Coherence of a filtered GaN LED: van Cittert–Zernike theorem for a uniform disc

PROBLEM

A GaN LED die is modelled as a flat, spatially incoherent disc of diameter D = 300 µm and uniform intensity. A filter with a rectangular passband of full width Δλ = 10 nm follows it. The passband is centred on the vacuum wavelength λ₀ = hc/Eg that belongs to the GaN band gap Eg = 3.44 eV at 300 K (compiled value, Wing 2021). Two points P₁ and P₂ lie in a plane parallel to the disc at distance L = 2 m, symmetrically about the disc axis and a distance d apart. Propagation is in vacuum, and the filter adds no position-dependent phase. The model source has the same disc profile at every transmitted wavelength, and the spectral irradiance per unit wavelength at P₁ and P₂ is taken as flat across the passband.

Find
(a) the equal-time degree of coherence γ₁₂ at λ₀ for d = 1 mm;
(b) the smallest separation d₀ at which γ₁₂ vanishes at λ₀;
(c) the change in γ₁₂ at both separations when the whole passband is included.

RESULT

With the angular diameter θ = D/L in the small-angle approximation,

γ₁₂ = 2J₁(x)/x, x = πθd/λ₀,

where J₁ is the Bessel function of order one. Its first zero lies at

d₀ = 1.22 λ₀/θ.

(a) γ₁₂ = 0.801
(b) d₀ = 2.93 mm
(c) γ₁₂ changes by −3.21 × 10⁻⁵ at d = 1 mm and by 2.58 × 10⁻⁵ at d = d₀.

PROOF

1. Convention. The complex scalar field E varies as exp(−iωt), and

γ₁₂ = ⟨E₁*(t)E₂(t)⟩ / √(⟨|E₁|²⟩⟨|E₂|²⟩).

Consider first one wavelength λ, with k = 2π/λ. Let (ξ, η) be coordinates on the disc, with ξ parallel to the line from P₁ to P₂. The points then have transverse coordinates (−d/2, 0) and (d/2, 0).

2. Incoherent source. Each source element sends a wave proportional to exp(ikRⱼ)/Rⱼ to Pⱼ, where Rⱼ is its distance from Pⱼ. The obliquity factor is taken as constant, as suits near-normal propagation. Different elements are uncorrelated, so the double integral over source elements reduces to a single one:

⟨E₁*E₂⟩ ∝ ∫∫ I(ξ, η) exp[ik(R₂ − R₁)]/(R₁R₂) dξ dη.

3. Path difference. From

R₁² = L² + (ξ + d/2)² + η²,
R₂² = L² + (ξ − d/2)² + η²

it follows that R₂² − R₁² = −2ξd, and hence

R₂ − R₁ = −2ξd/(R₁ + R₂).

For a = D/2 and a + d/2 ≪ L, set R₁ + R₂ = 2L in the phase and R₁R₂ = L² in the amplitude. The same amplitude approximation in the two intensities gives

γ₁₂ = ∫∫ I exp(−ikξd/L) dξ dη / ∫∫ I dξ dη.

This is the normalised Fourier transform of the source intensity.

The phase error is bounded. Since L ≤ Rⱼ ≤ L + (a + d/2)²/(2L), it is at most (kad/L)(a + d/2)²/(2L²). At d = d₀ and λ = λ₀ this bound is 1.2 × 10⁻⁶ rad.

4. Uniform disc. Put ξ = ρ cos φ and q = kd/L. The angular integral of exp(−iqρ cos φ) is 2πJ₀(qρ). With d[uJ₁(u)]/du = uJ₀(u),

γ₁₂ = (1/πa²) ∫₀ᵃ 2πρJ₀(qρ) dρ = 2J₁(qa)/(qa).

Here qa = (2π/λ)(d/L)(D/2) = πθd/λ = x, which proves the formula. The first positive zero of J₁ is x₁ = 3.8317, so d₀ = (x₁/π)λ₀/θ.

γ₁₂ at the centre wavelength λ₀ is plotted against the separation d, with D = 300 µm and L = 2 m held fixed. It falls from nearly 1 at small d to its first zero at d₀ = 2.93 mm. Beyond d₀ it turns negative and then positive again, with a smaller peak magnitude in the second of these lobes.

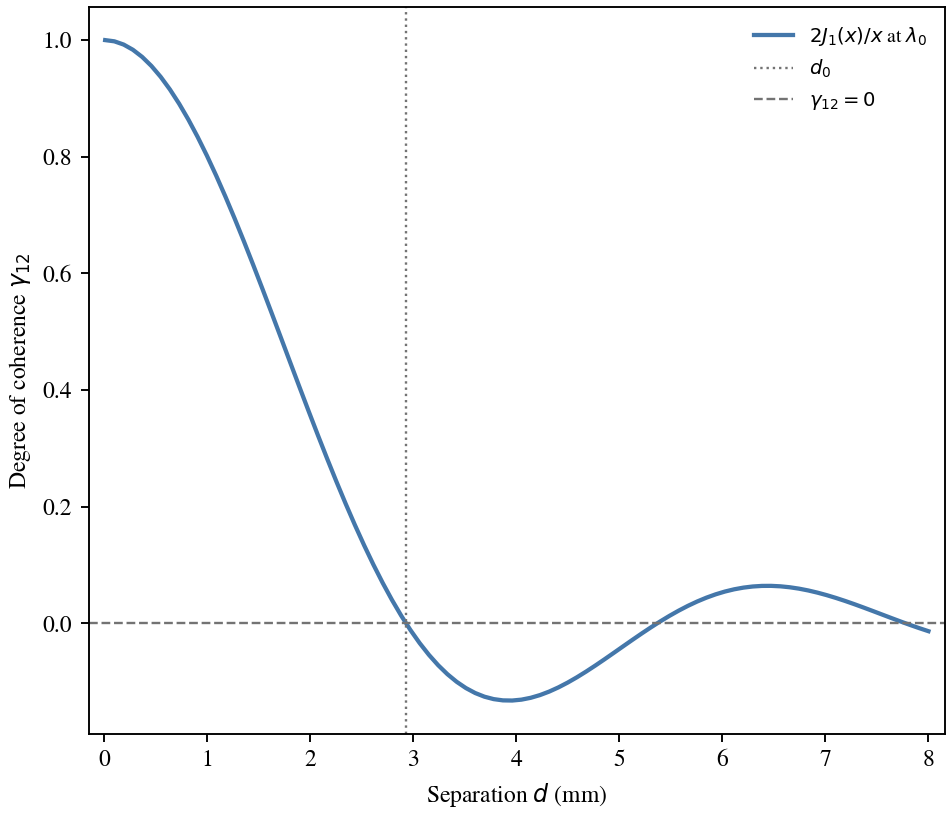

5. Numbers at the centre wavelength.

λ₀ = hc/Eg = 360.4 nm
θ = 300 µm / 2 m = 1.50 × 10⁻⁴ rad
x = π × 1.50 × 10⁻⁴ × 1 mm / 360.4 nm = 1.307
γ₁₂ = 2J₁(x)/x = 0.801
d₀ = 1.220 × 360.4 nm / 1.50 × 10⁻⁴ = 2.93 mm

6. Finite passband. In stationary light, different frequencies are uncorrelated, so the equal-time correlation is the sum of the spectral contributions. For the flat spectrum, with b = Δλ/λ₀ = 0.0277 and λ = λ₀(1 + bv),

γ₁₂(band) = ∫ f(x/(1 + bv)) dv from v = −1/2 to 1/2, f(x) = 2J₁(x)/x.

Expand the integrand in bv. The linear term averages to zero, and the mean of v² is 1/12. The second derivative of f(x/u) with respect to u at u = 1 is 2J₂(x) − 2xJ₁(x). To second order in b, therefore,

γ₁₂(band) − γ₁₂ = (b²/12)[J₂(x) − xJ₁(x)].

This gives −3.21 × 10⁻⁵ at d = 1 mm. At d₀ the term with J₁ vanishes, leaving b²J₂(x₁)/12 = 2.58 × 10⁻⁵. The passband thus leaves a small positive coherence at the separation where the centre wavelength alone gives zero.